# Estimating vacancy capture by dislocation walls

Gathering a fixed density $\rho$ of dislocations into walls lowers their sink strength $k^2$ (Fig. 1a). With $L$ subtracted from the dimensionless resistance $2\pi\rho/k^2$, all three core radii follow one curve (Fig. 1b), so geometry alone decides which estimate lies nearest. For nearly square arrays it is the disk cell, $L-3/4$. The leading law, $L$, takes over near $H/h\approx2.6$ and is exact where the symbols cross the dashed line: there the longer path to the walls offsets the constant it neglects.

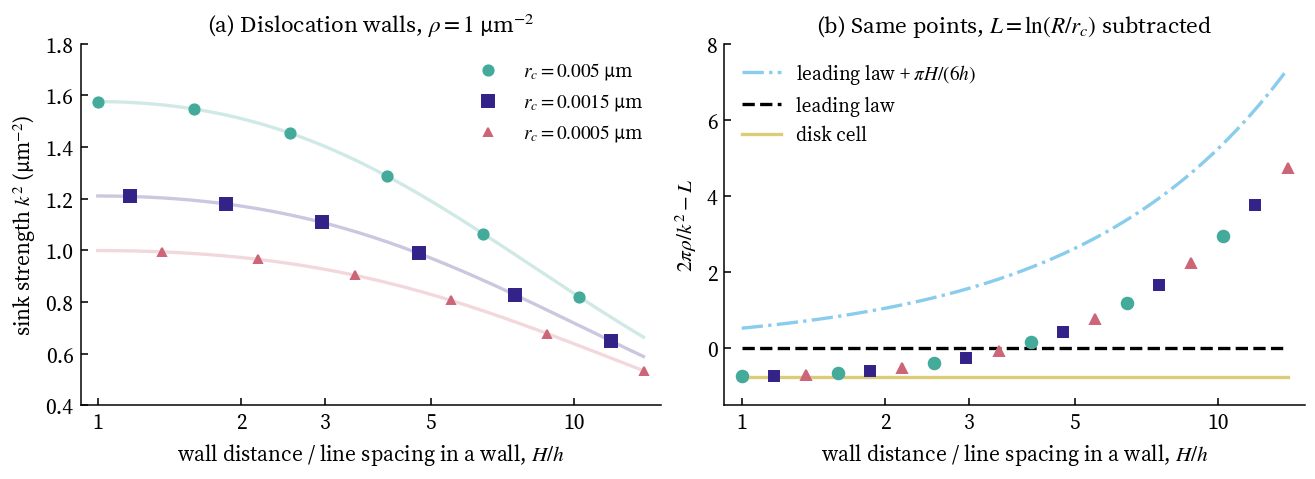

**Figure 1.** Calculated steady-state vacancy capture by a rectangular array of thin, straight, perfectly absorbing dislocations under uniform supply. (a) $k^2$, the supply rate divided by diffusivity and mean vacancy excess. (b) Resistance relative to $L=\ln(R/r_c)$, with core radius $r_c$ and $R=1/\sqrt{\pi\rho}$, compared with three estimates.

Once the symbols pass halfway from the dashed to the dash-dotted curve, adding the wall term $\pi H/(6h)$ works best. At the last triangle it still overshoots by about 2.6. Since $e^{2.6}\approx13$, the logarithm should end near $R/13$, not $R$: closely spaced neighbours confine the radial flow around each core.